Dear Clara,

How hard must the pin push before your upper wafer touches the lower one, and which way does that force move when you change the stack? I first derive the force for the present setting. Then I take five changes, one at a time, and for each I predict the sign and something about the size by reasoning before I calculate.

THE SETTING AND ITS PREMISES

The upper wafer has a diameter of 100 mm, hence a radius R = 50 mm, and a thickness t = 500 µm. It rests on spacers of height H = 50 µm above a rigid, flat, horizontal wafer. I treat your fused silica wafer as a model: an isotropic, uniform plate, flat when unloaded, with an assumed Young's modulus E = 70 GPa, an assumed Poisson ratio ν = 0.2 and an assumed density ρ = 2200 kg/m³. All forces below belong to this model. I take g = 9.81 m/s².

The spacers act as a continuous ring at r = R, on which the edge can turn and slide freely. The pin is a point force F at the centre. It is applied slowly, so inertia and air pressure in the gap are left out, as is any attraction between the surfaces before contact. Bending follows linear thin-plate theory, without in-plane tension. Deflection w and force F are positive downwards.

THE FORCE AT FIRST CONTACT

The wafer has weight per area q = ρgt and bending stiffness

D = Et³/[12(1 − ν²)].

The part of the wafer inside a circle of radius r carries the load F + πr²q. This load passes across the circle, of length 2πr, as shear. With w′ = dw/dr, the plate relation is

D d/dr[(1/r) d(r w′)/dr] = qr/2 + F/(2πr).

Two integrations, with w′ = 0 at the centre, leave one constant. The freely turning edge carries no radial bending moment, so w″ + νw′/r = 0 at r = R. This fixes the constant and gives

w′ = −(qr/16D)[(3 + ν)R²/(1 + ν) − r²] − (Fr/4πD)[ln(R/r) + 1/(1 + ν)].

For F ≥ 0 the first term is negative and the second is never positive at any r between 0 and R. The deflection therefore falls from the centre to the edge, and the centre touches first.

Integrating −w′ from 0 to R, with w(R) = 0, gives the centre deflection

w(0) = s + F/k,

where

s = (5 + ν)ρgtR⁴/[64(1 + ν)D]

is the sag under the wafer's own weight, and

k = 16πD(1 + ν)/[(3 + ν)R²]

is the pin force per unit of centre deflection. Contact begins when w(0) = H, so

F = k(H − s) = 16πD(1 + ν)(H − s)/[(3 + ν)R²].

This holds for s ≤ H. If s > H, the weight closes the gap by itself and the required push is zero.

For the predictions it helps to write the result as a difference:

F = kH − F_g, with F_g = ks = (5 + ν)W/[4(3 + ν)],

where W = πR²ρgt is the wafer's weight. F_g is the central force that would produce the same centre deflection as the weight does. The stiffness D has cancelled from it.

For the present stack D = 0.760 N m, s = 6.01 µm and k = 5.73 N/mm. The term kH is 0.286 N, the weight contributes F_g = 0.0344 N, and the pin must supply

F = 0.252 N.

CHANGE 1: SPACERS TWICE AS HIGH

Reasoning. The force must rise, because the centre has further to travel. One might expect it to double. But the wafer weighs the same as before, so kH doubles while F_g stays put. Doubling the whole difference would have required doubling F_g too. The force must therefore more than double.

Calculation. With H = 100 µm,

F = k(2H₀ − s) = 0.538 N,

where H₀ is the original height. This is 2.14 times the original force. The increase is kH₀ = 0.286 N.

The two settings also give you a way to separate stiffness from sag. Plotted against H, the force is a straight line of slope k that meets F = 0 at H = s. Two contact forces at two spacer heights determine both quantities, without E or ρ being known beforehand.

CHANGE 2: A WAFER HALF AS THICK

Return to the original spacers and thin the wafer to half its thickness.

Reasoning. The force must fall. Stiffness goes as t³, so kH drops to one eighth. Weight goes as t, so F_g drops to one half. The term that opposes the pin shrinks more than the term that helps it, and the force must end below one eighth of its original value. The sag shows the same thing: s goes as t/t³ = 1/t², so it becomes four times as large and leaves less of the gap for the pin to close.

Calculation. At t = 250 µm the sag is 24.0 µm and

F = 0.0186 N,

which is 0.0737 times the original force. The ratio follows from

F/F₀ = (H − 4s₀)/[8(H − s₀)],

where the index 0 marks the original wafer.

Further thinning brings the force to zero at a finite thickness. Setting s = H and using s ∝ 1/t² gives

t* = t₀ √(s₀/H) = 173 µm.

Below t* the model wafer touches before the pin moves.

CHANGE 3: A LARGER DIAMETER

Keep the original thickness and spacers, and increase the diameter by one half.

Reasoning. A larger wafer is heavier, which might suggest a larger force. The weight, however, works on the pin's side. The term kH goes as 1/R² and falls to 4/9. The helping term F_g goes as R² and rises to 9/4. Both changes lower the required push, so it must fall below 4/9 of the original value.

Calculation. For a diameter of 150 mm the sag is 30.4 µm and

F = 0.0498 N,

or 0.198 times the original force.

Since s ∝ R⁴ at fixed thickness, the sag equals the spacer height at the radius

R* = R₀ (H/s₀)^(1/4) = 84.9 mm,

which is a diameter of 170 mm. A model wafer of 200 mm diameter lies beyond this limit. Its formula value for the sag is 96.2 µm, more than the spacer height, so the required push is zero. The value of s describes the wafer as it would hang without the lower wafer in its way.

CHANGE 4: THE STACK STOOD UPRIGHT

Now turn the original stack until both wafers are vertical, with the pin pushing horizontally. Let the edge support carry the weight, and leave out the effect of the resulting in-plane forces on bending.

Reasoning. The pin loses the help of the weight. The required force must rise, and the rise must equal F_g. Since F_g does not contain D, a stiffer wafer of equal weight, size and Poisson ratio would show the same rise in newtons.

Calculation. The component of gravity across the wafer is zero, so s = 0 and

F = kH = 0.286 N.

The force grows by 0.0344 N, or 13.7 percent. The added force is 0.406 times the weight of the wafer, the factor being (5 + ν)/[4(3 + ν)].

For a tilt θ away from the horizontal, the transverse component of gravity is g cos θ. Under the same premises,

F = kH − F_g cos θ,

for 0 ≤ θ ≤ 90° and a non-negative right-hand side. The force rises steadily as you tilt the stack towards the vertical.

CHANGE 5: TWICE THE YOUNG'S MODULUS

Lay the stack flat again and double E, with the density, Poisson ratio and dimensions unchanged.

Reasoning. The force must rise, since the plate resists bending more strongly. The term kH doubles. F_g remains the same, because the stiffer wafer sags half as far but needs twice the force for each micrometre. These are the two effects that appeared when the spacers were doubled. The new force must therefore equal the force in change 1.

Calculation. The sag is now 3.01 µm, and

F = 2k₀(H − s₀/2) = k₀(2H − s₀) = 0.538 N.

This is the value from change 1. A single force reading thus cannot tell a doubled modulus from doubled spacers. The slope against H can: it doubles with E and stays the same when the spacers change.

The original wafer is set against one with twice the modulus, one with a diameter of 150 mm and one of half the thickness, by plotting the pin force of the flat stack against spacer height. Apart from the one change named, each wafer keeps the diameter of 100 mm, the thickness of 500 µm, E = 70 GPa, and the original density and Poisson ratio. Each force stays at zero until H exceeds the sag and then rises in a straight line; the original wafer reaches the marked force of 0.538 N at H = 100 µm, the one with twice the modulus already at 50 µm.

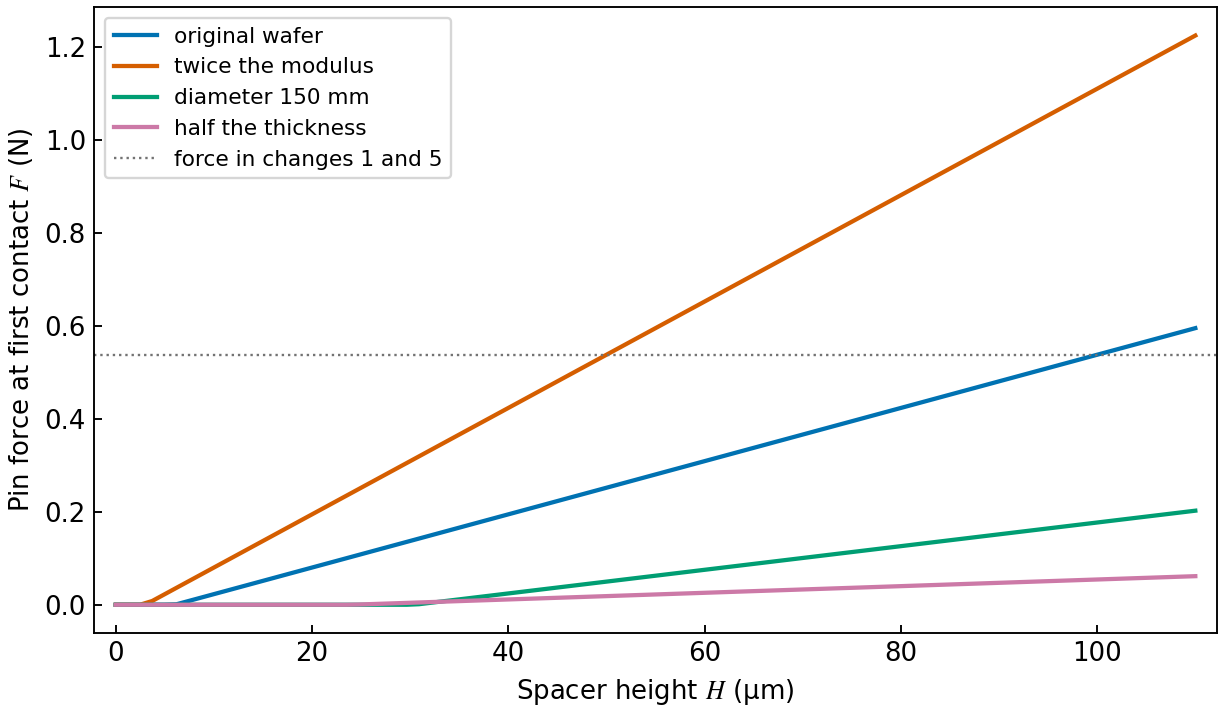

SMALL ERRORS IN THE STACK

The same formula tells you how strongly the force responds to a small fractional error in each dimension. Suppose that H, t and R depart slightly from their nominal values. To first order,

δF/F = [H/(H − s)] δH/H + [(3H − s)/(H − s)] δt/t − [2(H + s)/(H − s)] δR/R.

The signs agree with the finite changes above: higher spacers and a thicker wafer call for more force, a larger radius for less. The thickness coefficient exceeds the magnitude of the radius coefficient when 3H − s > 2(H + s), that is, when H > 3s. Your original stack meets this condition in the model.

For that stack, an increase of 1 percent changes the pin force by

spacer height: +1.14 percent
thickness: +3.27 percent
radius: −2.55 percent.

For equal fractional errors, thickness therefore matters most among these three. As s approaches H from below, all three coefficients grow without bound, because F itself goes to zero while the changes in F stay finite. A stack that nearly closes under its own weight needs little push, but the fractional error of that push is large.

Yours,
Martin